\section*{Negative swing of a diode-clamped floating buffer}

A floating p-type buffer under a gallium nitride channel is treated as one node at potential $\varphi$. Fixed capacitances $C_D$, $C_S$ and $C_B$ join it to the drain, the source and the substrate. Source and substrate are grounded, and the drain is at $v(t)\ge 0$. The buffer also forms a p--n junction with the n-type source, with the buffer as anode. Define
\begin{equation}
C_\Sigma=C_D+C_S+C_B,\qquad \kappa=\frac{C_D}{C_\Sigma}<1 .
\end{equation}
The drain starts at zero, rises to $V$, holds, and returns to zero. The node starts at $\varphi=0$ without net charge. The claim to be derived is
\begin{equation}
\varphi_{\mathrm{end}}=V_f-\kappa V,\qquad \kappa V\ge V_f ,
\label{eq:claim}
\end{equation}
where $V_f>0$ is the potential at which the source junction clamps the node.

\textbf{Predict.} The drain begins and ends at zero. What must change during the pulse if the node is not to end at zero as well?

\textbf{Answer.} Its charge. The charge on the node-side plates of the three capacitors is
\begin{equation}
Q=C_D(\varphi-v)+C_S\varphi+C_B\varphi=C_\Sigma\varphi-C_D v ,
\label{eq:charge}
\end{equation}
so at $v=0$ the potential is $Q/C_\Sigma$. It differs from zero if and only if net charge has crossed a junction.

\section*{Route 1: charge bookkeeping with an ideal clamp}

Let the source junction block all current for $\varphi<V_f$, and let it pass whatever forward current is needed to keep $\varphi$ from exceeding $V_f$.

\textbf{Step 1: the free rise.} While the junction blocks, $Q=0$, and equation (\ref{eq:charge}) gives $\varphi=\kappa v$. The node reaches $V_f$ at the drain voltage $v_1=V_f/\kappa$.

\textbf{Predict.} The drain continues from $v_1$ to $V$. Does the node gain or lose positive charge?

\textbf{Step 2: the clamped rise.} The potential is now fixed at $V_f$, so equation (\ref{eq:charge}) gives $dQ=-C_D\,dv<0$. The node loses positive charge to the source. The amount lost is
\begin{equation}
\int_{v_1}^{V}C_D\,dv=C_D V-C_\Sigma V_f ,
\end{equation}
and the charge left on the node during the hold is
\begin{equation}
Q_h=C_\Sigma V_f-C_D V .
\label{eq:held}
\end{equation}

\textbf{Predict.} The drain starts to fall. Can the node stay at $V_f$?

\textbf{Step 3: the fall.} Staying at $V_f$ would require $dQ=-C_D\,dv>0$, that is, positive charge flowing from source to buffer. The junction blocks that direction, so $Q$ stays at $Q_h$. Equating (\ref{eq:charge}) to (\ref{eq:held}) gives
\begin{equation}
\varphi=V_f-\kappa(V-v).
\label{eq:fall}
\end{equation}
At $v=0$ this is equation (\ref{eq:claim}).

\section*{Route 2: solving the circuit equation with an exponential junction}

Now drop the ideal clamp. Let the current from buffer to source be $I_0e^{\varphi/V_T}$, with $I_0>0$ and $V_T=k_BT/q$. No clamping voltage is put in. Current balance at the node reads
\begin{equation}
C_\Sigma\frac{d\varphi}{dt}-C_D\frac{dv}{dt}=-I_0e^{\varphi/V_T}.
\label{eq:ode}
\end{equation}

\textbf{Predict.} This equation is nonlinear in $\varphi$. Which substitution makes it linear?

\textbf{Step 1: linearise.} Put $u=e^{-\varphi/V_T}$ and $\tau=C_\Sigma V_T/I_0$. Since $du/dt=-(u/V_T)\,d\varphi/dt$, equation (\ref{eq:ode}) becomes
\begin{equation}
\frac{du}{dt}+\frac{\kappa}{V_T}\frac{dv}{dt}\,u=\frac{1}{\tau}.
\end{equation}

\textbf{Step 2: integrate.} Multiply by $e^{\kappa v/V_T}$. The left side becomes the derivative of $A=u\,e^{\kappa v/V_T}$. With $u=1$ and $v=0$ at $t=0$,
\begin{equation}
A(t)=1+\frac{1}{\tau}\int_0^t e^{\kappa v(s)/V_T}\,ds,\qquad
\varphi(t)=\kappa v(t)-V_T\ln A(t).
\label{eq:solution}
\end{equation}

\textbf{Step 3: compare two instants.} Let the hold end at $t_1$ and the fall end at $t_2$, and write $A_1=A(t_1)$ and $A_2=A(t_2)$. Define $V_f$ as the potential reached at the end of the hold:
\begin{equation}
V_f=\varphi(t_1)=\kappa V-V_T\ln A_1 .
\end{equation}
At $t_2$ the drain is at zero, so $\varphi_{\mathrm{end}}=-V_T\ln A_2$. Eliminating $A_1$ from the leading terms gives
\begin{equation}
\varphi_{\mathrm{end}}=V_f-\kappa V-V_T\ln\frac{A_2}{A_1}.
\label{eq:exactend}
\end{equation}

\textbf{Predict.} Which process does the last term describe, and how can it be made to vanish?

\textbf{Step 4: bound the last term.} It describes charge that still crosses the junction during the fall. Let the fall be linear with duration $t_f$, let the hold last $t_h$, and set $x=\kappa V/V_T$. Then
\begin{equation}
A_2-A_1=\frac{t_f}{\tau}\,\frac{e^x-1}{x}<\frac{t_f\,e^x}{\tau x},
\qquad A_1>\frac{t_h\,e^x}{\tau}.
\end{equation}
The second inequality keeps the hold's share of the integral and drops the other positive terms. Hence
\begin{equation}
0<V_f-\kappa V-\varphi_{\mathrm{end}}
<V_T\ln\!\left(1+\frac{t_f}{x\,t_h}\right).
\label{eq:bound}
\end{equation}
As $t_f/t_h\to0$ the upper bound goes to zero, and equation (\ref{eq:claim}) follows. The bound does not contain $I_0$.

\section*{What each route assumes}

\textbf{Both routes} assume one buffer potential, constant capacitances, an initially uncharged node, and no current path except the source junction. A similar junction at the drain would not spoil the last premise. The source junction removes positive charge, so $Q\le0$ and $\varphi\le\kappa v$. Therefore $\varphi-v\le-(1-\kappa)v\le0$, and the drain junction is never forward biased.

\textbf{Route 1} assumes a sharp clamp at a prescribed $V_f$ and perfect blocking below it. It needs $\kappa V\ge V_f$, but no particular pulse timing or temperature.

\textbf{Route 2} assumes an exponential forward current and omits reverse current. Its $V_f$ is an outcome that depends on $I_0$ and on the pulse. The simple result follows in the limit $t_f/t_h\to0$; for a linear fall of finite duration, equation (\ref{eq:bound}) limits the difference.

\section*{Numbers for a switched buffer}

Take a drain swing of 100 V and a drain coupling fraction $\kappa=0.3$. For a model junction, $V_f$ is assumed to be 3 V. Clamping begins at $v_1=10\,\mathrm{V}$, and after the fall
\begin{equation}
\varphi_{\mathrm{end}}=-27\,\mathrm{V}.
\end{equation}
For route 2, assume a temperature of 300 K, a hold of 100 ns and a linear fall of 100 ns. Equation (\ref{eq:bound}) then places the end potential less than 0.0223 mV below this value.

The drain voltage $v$ runs from zero to 100 V and back in the plot of the buffer potential under the ideal clamp, with $\kappa=0.3$ and $V_f=3\,\mathrm{V}$ held fixed. On the rise the node soon reaches $V_f$ and stays there. On the fall it leaves $V_f$ at once, passes zero while the drain is still at 90 V, and ends at −27 V.

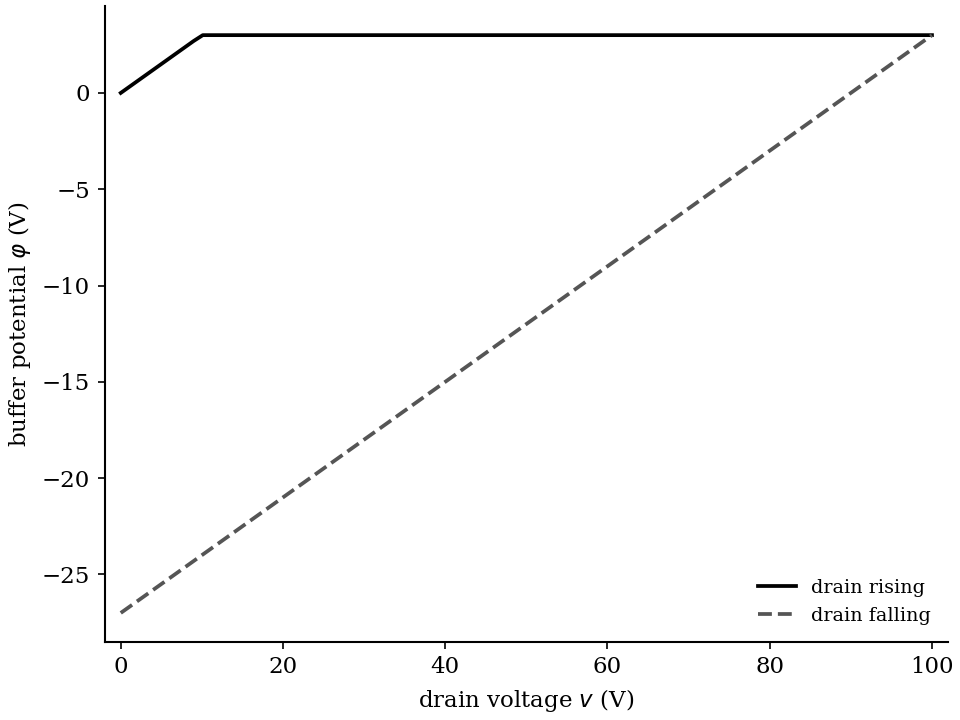

\textbf{Predict.} Does the negative buffer raise or lower the channel resistance?

\textbf{Answer.} It raises it. Let the channel be at source potential after the fall, with its front-side potentials unchanged. Let a layer of thickness $d$ and relative permittivity $\varepsilon_r$ separate it from the buffer. The electron sheet density then changes from its value $n_0$ at $\varphi=0$ by
\begin{equation}
\Delta n=\frac{\varepsilon_r\varepsilon_0}{q\,d}\,\varphi_{\mathrm{end}}<0 .
\end{equation}
At constant mobility the channel resistance scales as the inverse density:
\begin{equation}
\frac{R}{R_0}=\frac{n_0}{n_0+\Delta n}.
\end{equation}
With assumed values $\varepsilon_r=9$, $d=1000\,\mathrm{nm}$ and $n_0=0.08\,\mathrm{nm}^{-2}$, the density changes by $-0.0134\,\mathrm{nm}^{-2}$ and the resistance ratio is 1.20. This is the model's back-gating contribution to dynamic on-resistance.

\section*{Check yourself}

\textbf{Question 1.} Under the ideal clamp, a second pulse of the same height follows before any charge leaks back. Where does the node end?

\textbf{Answer.} At the same potential. Equation (\ref{eq:fall}) also describes the new rise, and the node reaches $V_f$ just as $v$ reaches $V$. No further charge is lost.

\textbf{Question 2.} What happens under the ideal clamp if a first pulse has $\kappa V<V_f$?

\textbf{Answer.} The junction never conducts, $Q$ remains zero, and the node returns to zero. Both cases are contained in
\begin{equation}
\varphi_{\mathrm{end}}=-\max(0,\;\kappa V-V_f).
\end{equation}